Dear colleague,

The oxygen that freezes into the tail of an ingot carries a record of the melt's recent past. The length of that record is one time, $\tau$, the melt volume divided by the total oxygen conductance of its boundaries. Below I derive $\tau$ from an oxygen balance, find how far the melt trails behind a slowly drifting supply, and work out a small residual melt in a bowl-shaped crucible bottom.

\section*{Premises and conventions}

\begin{enumerate}
\item The melt is well mixed. One concentration $C_m(t)$, in oxygen atoms per unit volume of melt, describes its bulk.
\item The melt has constant density and volume $V(t)$. Silicon leaves it by solidification alone, and the oxygen exchange at the crucible and at the free surface does not change $V$. With $Q(t)\ge 0$ the melt volume solidified per unit time,
\begin{equation}
\frac{dV}{dt}=-Q .
\label{vol}
\end{equation}
\item The wetted crucible area $A_c$ supplies oxygen at the rate $k_cA_c(C_w-C_m)$. Here $C_w$ is the concentration in the melt directly at the wall and $k_c$ is a transfer coefficient with the dimension of a velocity.
\item The free surface $A_s$ loses oxygen at the rate $k_sA_s(C_m-C_g)$, where $C_g$ is the melt concentration in equilibrium with the gas.
\item The segregation coefficient $k_0$ is the ratio of oxygen per silicon atom in the freezing crystal to oxygen per silicon atom in the melt at the interface. The interface melt is taken to have the bulk concentration.
\end{enumerate}

The areas, transfer coefficients and boundary concentrations may all vary with time, but they do not depend on $C_m$. The transfer coefficients and areas are positive.

The last premise is consistent with a stagnant layer in front of the crystal when $k_0=1$. In a steady layer of this kind, silicon moves towards the interface and carries oxygen with it. If the concentration is uniform there is no diffusion, and each volume of melt that arrives brings oxygen in the very proportion that the crystal accepts. The uniform profile therefore satisfies the balance at the interface.

Counting per silicon atom also removes the density difference between liquid and solid. Let the melt contain $n$ silicon atoms per unit volume. In unit time $nQ$ silicon atoms freeze, each accompanied by $k_0C_m/n$ oxygen atoms. The crystal thus removes oxygen at the rate
\begin{equation}
nQ\,\frac{k_0C_m}{n}=k_0QC_m ,
\label{uptake}
\end{equation}
whatever the density of the solid.

\section*{The oxygen balance}

The melt holds $VC_m$ oxygen atoms. Their number changes by supply from the crucible, loss to the gas and uptake by the crystal:
\begin{equation}
\frac{d(VC_m)}{dt}=k_cA_c(C_w-C_m)-k_sA_s(C_m-C_g)-k_0QC_m .
\label{balance}
\end{equation}
The product rule and (\ref{vol}) turn the left side into
\begin{equation}
\frac{d(VC_m)}{dt}=V\frac{dC_m}{dt}-QC_m .
\label{product}
\end{equation}
The second term says that a shrinking melt concentrates whatever oxygen it keeps. To collect the exchange terms, define the total conductance and a weighted mean of the two boundary concentrations:
\begin{equation}
K=k_cA_c+k_sA_s,\qquad
C_{qs}=\frac{k_cA_cC_w+k_sA_sC_g}{K}.
\label{defs}
\end{equation}
The two exchange terms in (\ref{balance}) then add up to $K(C_{qs}-C_m)$. Inserting this and (\ref{product}) gives
\begin{equation}
V\frac{dC_m}{dt}=K(C_{qs}-C_m)+(1-k_0)QC_m .
\label{general}
\end{equation}

For $k_0=1$ the last term vanishes. The crystal then withdraws oxygen and silicon in the proportion in which the melt contains them, so freezing by itself leaves the concentration unchanged. What remains is
\begin{equation}
\frac{dC_m}{dt}=\frac{C_{qs}-C_m}{\tau},\qquad
\tau=\frac{V}{k_cA_c+k_sA_s}.
\label{relax}
\end{equation}
This is the memory time. The growth rate does not appear in it explicitly, although growth changes $V$ and the areas as time passes.

The cancellation needs both halves of the bookkeeping. If you kept the uptake by the crystal but left out the shrinkage term in (\ref{product}), you would obtain the relaxation rate $(K+Q)/V$ instead of $K/V$, and a false memory time, too short by the factor $1/(1+Q/K)$.

The level $C_{qs}$ is the concentration at which the crucible supplies as much as the free surface loses. Since its weights are positive and add up to one, it lies between $C_g$ and $C_w$. I call it quasi-steady because it is computed from the instantaneous areas and coefficients as if these were fixed.

\section*{Relaxation while the melt shrinks}

In a residual melt $\tau$ itself changes with time. It helps to count time in units of the current memory time:
\begin{equation}
s(t)=\int_{t_0}^{t}\frac{dt'}{\tau(t')},\qquad
\frac{d}{ds}=\tau\frac{d}{dt}.
\label{clock}
\end{equation}
Since $\tau>0$, $s$ increases with $t$, and every quantity can be written as a function of $s$. Let $f(s)$ be the quasi-steady level $C_{qs}$ expressed in this way. Equation (\ref{relax}) becomes
\begin{equation}
\frac{dC_m}{ds}+C_m=f(s).
\label{ode}
\end{equation}
Multiplication by $e^{s}$ makes the left side the derivative of $e^{s}C_m$. Integration from $0$ to $s$ and division by $e^{s}$ give
\begin{equation}
C_m(s)=C_m(0)e^{-s}+\int_0^s e^{-(s-u)}f(u)\,du .
\label{memory}
\end{equation}
The melt remembers each past value of the quasi-steady level with a weight that falls by a factor $e$ for every unit of $s$.

Suppose first that $C_{qs}$ is constant. Then (\ref{memory}) reduces to
\begin{equation}
C_m-C_{qs}=\left[C_m(0)-C_{qs}\right]e^{-s}.
\label{decay}
\end{equation}
If $V$ is constant too, along with $K$, then $s=(t-t_0)/\tau$ and the departure decays exponentially in time.

If instead $K$ and $Q>0$ are constant while $V$ falls from $V_0$, equation (\ref{vol}) gives $dt=-dV/Q$, and
\begin{equation}
s=\int_V^{V_0}\frac{K}{Q}\frac{dV'}{V'}=\frac{K}{Q}\ln\frac{V_0}{V},\qquad
e^{-s}=\left(\frac{V}{V_0}\right)^{K/Q}.
\label{power}
\end{equation}
The departure has fallen by a factor $e$ when $V=V_0e^{-Q/K}$, which happens after the time
\begin{equation}
t_e=\frac{V_0}{Q}\left(1-e^{-Q/K}\right)<\frac{V_0}{K}.
\label{efold}
\end{equation}
The inequality follows from $1-e^{-x}<x$ for $x>0$. The melt forgets faster than its initial $\tau$ suggests, because $\tau$ shortens along the way.

\section*{Slow drift of the quasi-steady level}

Now let $C_{qs}$ drift, and let $f$ be twice continuously differentiable. A prime denotes a derivative with respect to the argument of $f$. Integrating the memory integral by parts once gives
\begin{equation}
\int_0^s e^{-(s-u)}f(u)\,du=f(s)-e^{-s}f(0)-\int_0^s e^{-(s-u)}f'(u)\,du .
\label{parts}
\end{equation}
The same step applied to the integral on the right, with $f'$ in place of $f$, gives
\begin{equation}
C_m(s)=f(s)-f'(s)+e^{-s}\left[C_m(0)-f(0)+f'(0)\right]+\varepsilon(s),
\label{expand}
\end{equation}
where the remainder is
\begin{equation}
\varepsilon(s)=\int_0^s e^{-(s-u)}f''(u)\,du,\qquad
|\varepsilon(s)|\le\left(1-e^{-s}\right)\max_{0\le u\le s}|f''(u)| .
\label{bound}
\end{equation}
The bound follows when $|f''|$ is replaced by its maximum and the exponential is integrated.

Back in ordinary time, (\ref{clock}) yields
\begin{equation}
f'=\tau\frac{dC_{qs}}{dt},\qquad
f''=\tau\frac{d}{dt}\left(\tau\frac{dC_{qs}}{dt}\right)
=\tau^2\frac{d^2C_{qs}}{dt^2}+\tau\frac{d\tau}{dt}\frac{dC_{qs}}{dt}.
\label{back}
\end{equation}
Drift is slow when the bound in (\ref{bound}) is small compared with $|f'(s)|$. If, in addition, enough memory times have passed for the starting term in (\ref{expand}) to be small on the same scale, then
\begin{equation}
C_m(t)\simeq C_{qs}(t)-\tau(t)\frac{dC_{qs}}{dt}.
\label{lag}
\end{equation}
This is the lag law. A rising quasi-steady level leaves the melt below it, and a falling level leaves the melt above it. Both $\tau$ and the derivative are taken at the present moment, and the derivation did not require $\tau$ to be constant.

You can read the right side as a delay. A Taylor expansion of $C_{qs}(t-\tau)$ begins with the same two terms, so to first order the melt shows the quasi-steady level of one memory time ago.

\section*{A drift that can be solved in closed form}

The effect of a changing $\tau$ shows up clearly in one case. Let $K$ and $Q$ be constant with $K>Q>0$, and let $C_{qs}=a+bt$ with constant $a$ and $b$. I try a lag proportional to the volume, $C_m=C_{qs}-\beta V$. Since $dV/dt=-Q$, equation (\ref{relax}) demands
\begin{equation}
V(b+\beta Q)=K\beta V,
\qquad\text{hence}\qquad \beta=\frac{b}{K-Q}.
\label{beta}
\end{equation}
With $\tau=V/K$ this particular solution is
\begin{equation}
C_m=C_{qs}-\frac{\tau b}{1-Q/K}.
\label{linear}
\end{equation}
Any other solution differs from it by a multiple of $(V/V_0)^{K/Q}$, according to (\ref{power}). For $K>Q$ this difference vanishes faster than the lag itself as $V$ goes to zero, so every solution approaches (\ref{linear}).

The first-order law gives the lag $\tau b$. The factor $1/(1-Q/K)$ is the cumulative effect of the shrinking volume: the melt still remembers a time when it was larger and more sluggish. Its expansion $1+Q/K+\dots$ agrees with (\ref{back}), where $d\tau/dt=-Q/K$ gives $f''=-\tau bQ/K$. The ratio $Q/K$ therefore measures how strongly solidification itself disturbs the lag law. It is also the fraction of the melt that freezes in one memory time at the current rate, since $Q\tau/V=Q/K$.

\section*{Reading the crystal backwards}

For your axial oxygen profiles the relaxation equation can be used in reverse. Rearranging (\ref{relax}) gives, without any assumption of slowness,
\begin{equation}
C_{qs}=C_m+\tau\frac{dC_m}{dt}.
\label{inverse}
\end{equation}
With $k_0=1$ the crystal has the same oxygen content per silicon atom as the melt from which it freezes. A profile therefore gives $C_m$ at each stage of growth. If $w$ is the melt volume solidified so far, then $dw=Q\,dt$ and
\begin{equation}
C_{qs}=C_m+Q\tau\frac{dC_m}{dw}.
\label{profile}
\end{equation}
The volume $Q\tau$ is the correction scale for the profile. A step in the supply does not appear as a step in the crystal, because a jump of $C_{qs}$ in (\ref{relax}) changes the slope of $C_m$ and leaves $C_m$ continuous.

\section*{Geometry of the residual melt}

Near the tail, let the melt fill the bottom of a spherical bowl of radius $R$ to the central depth $d<R$. The crystal has radius $r$, and its flat interface lies in the plane of the melt surface. At height $z$ above the lowest point the bowl has the radius $\rho(z)$ with $\rho^2=2Rz-z^2$. Integrating the cross-section gives
\begin{equation}
V=\int_0^d\pi(2Rz-z^2)\,dz=\pi d^2\left(R-\frac d3\right).
\label{cap}
\end{equation}
For the wetted area, $\rho\,d\rho/dz=R-z$ gives $\rho\sqrt{1+(d\rho/dz)^2}=R$, so each layer of height $dz$ contributes $2\pi R\,dz$. The free surface is the full melt surface less the crystal. Thus
\begin{equation}
A_c=2\pi Rd,\qquad A_s=\pi(2Rd-d^2-r^2),
\label{areas}
\end{equation}
and I require $A_s>0$. Since $dV/dd=\pi(2Rd-d^2)$, equation (\ref{vol}) makes the depth fall as
\begin{equation}
\frac{dd}{dt}=-\frac{Q}{\pi d(2R-d)}.
\label{depth}
\end{equation}

For the illustration, take $C_g=0$ and constant $C_w$, $k_c$ and $k_s$. All concentrations can then be expressed as fractions of $C_w$. With $x=C_{qs}/C_w=k_cA_c/K$, differentiation gives
\begin{equation}
\frac{dx}{dt}=x(1-x)\left(\frac1{A_c}\frac{dA_c}{dt}-\frac1{A_s}\frac{dA_s}{dt}\right).
\label{logs}
\end{equation}
The areas in (\ref{areas}) turn the bracket into
\begin{equation}
\left[\frac1d-\frac{2(R-d)}{2Rd-d^2-r^2}\right]\frac{dd}{dt}
=\frac{d^2-r^2}{d(2Rd-d^2-r^2)}\,\frac{dd}{dt},
\end{equation}
and (\ref{depth}) then gives
\begin{equation}
\frac{dx}{dt}=x(1-x)\,\frac{Q(r^2-d^2)}{\pi d^2(2R-d)(2Rd-d^2-r^2)} .
\label{drift}
\end{equation}
Once the melt is shallower than the crystal radius, the quasi-steady level rises: the free surface then loses area proportionally faster than the crucible contact does. By (\ref{lag}), a melt in slow drift lies below that rising level.

\section*{Numerical illustration}

Consider a model bowl with $R=600$ mm and a crystal with $r=150$ mm. The melt solidifies at $Q=0.5$ cm$^3$/s, and its depth falls from 100 mm to 50 mm. The transfer coefficients are assumed: $k_c=0.01$ mm/s and $k_s=0.02$ mm/s. The results are therefore those of the model.

At the final depth, (\ref{cap}) and (\ref{areas}) give a volume of 4.58 litres, a wetted area of 0.188 m$^2$ and a free surface of 0.110 m$^2$. The conductance is $K=4.08$ cm$^3$/s, so
\begin{equation}
\tau=\frac VK=18.7\ \text{min}.
\end{equation}
In one memory time the crystal takes up $Q\tau=561$ cm$^3$ of melt, which is the fraction $Q/K=0.122$ of what is left.

The quasi-steady level is 46.2\,\% of $C_w$. By (\ref{drift}) it rises at 2.83\,\% of $C_w$ per hour. The lag $\tau\,dx/dt$ is 0.882\,\% of $C_w$, and (\ref{lag}) predicts
\begin{equation}
\frac{C_m}{C_w}\simeq 0.4527.
\end{equation}

To check this, I evaluate the memory integral (\ref{memory}) over the whole descent, starting with $C_m=C_{qs}$ at the initial depth. By (\ref{depth}) a step in depth advances $s$ by
\begin{equation}
ds=-\frac{K}{V}\,\frac{\pi d(2R-d)}{Q}\,dd .
\end{equation}
The descent lasts 7.34 h and spans 17.4 memory times in the sense of (\ref{clock}). The integral gives
\begin{equation}
\frac{C_m}{C_w}=0.4541.
\end{equation}
The lag from the integral is 0.746\,\% of $C_w$, smaller than the first-order value. The difference of 0.136\,\% of $C_w$ is positive and smaller than $f''/C_w$ at the final depth, which is 0.173\,\%. In this model, the last melt thus freezes with the oxygen level that (\ref{lag}) predicts to within one per cent of that level.

The check of the lag law (\ref{lag}) against the memory integral (\ref{memory}) is extended to the whole descent in the figure, which shows both lags against the melt depth for $R=600$ mm, $r=150$ mm, $Q=0.5$ cm$^3$/s, $k_c=0.01$ mm/s and $k_s=0.02$ mm/s, with $C_m=C_{qs}$ at the initial depth of 100 mm. Growth proceeds from right to left: both lags increase as the melt gets shallower, and the first-order law stays above the integral throughout.

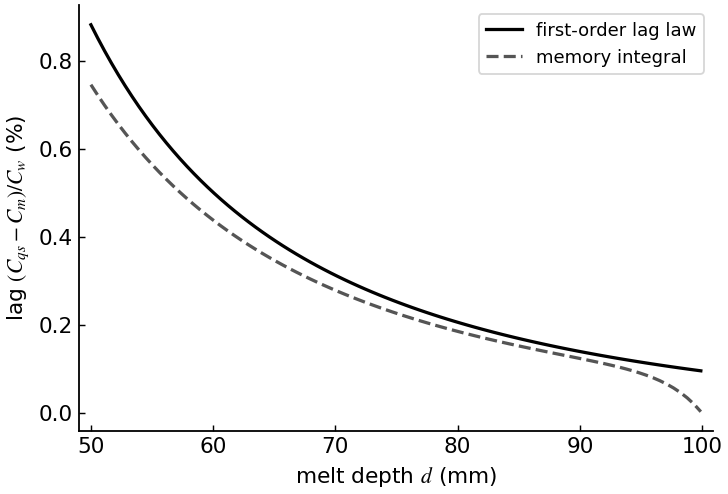

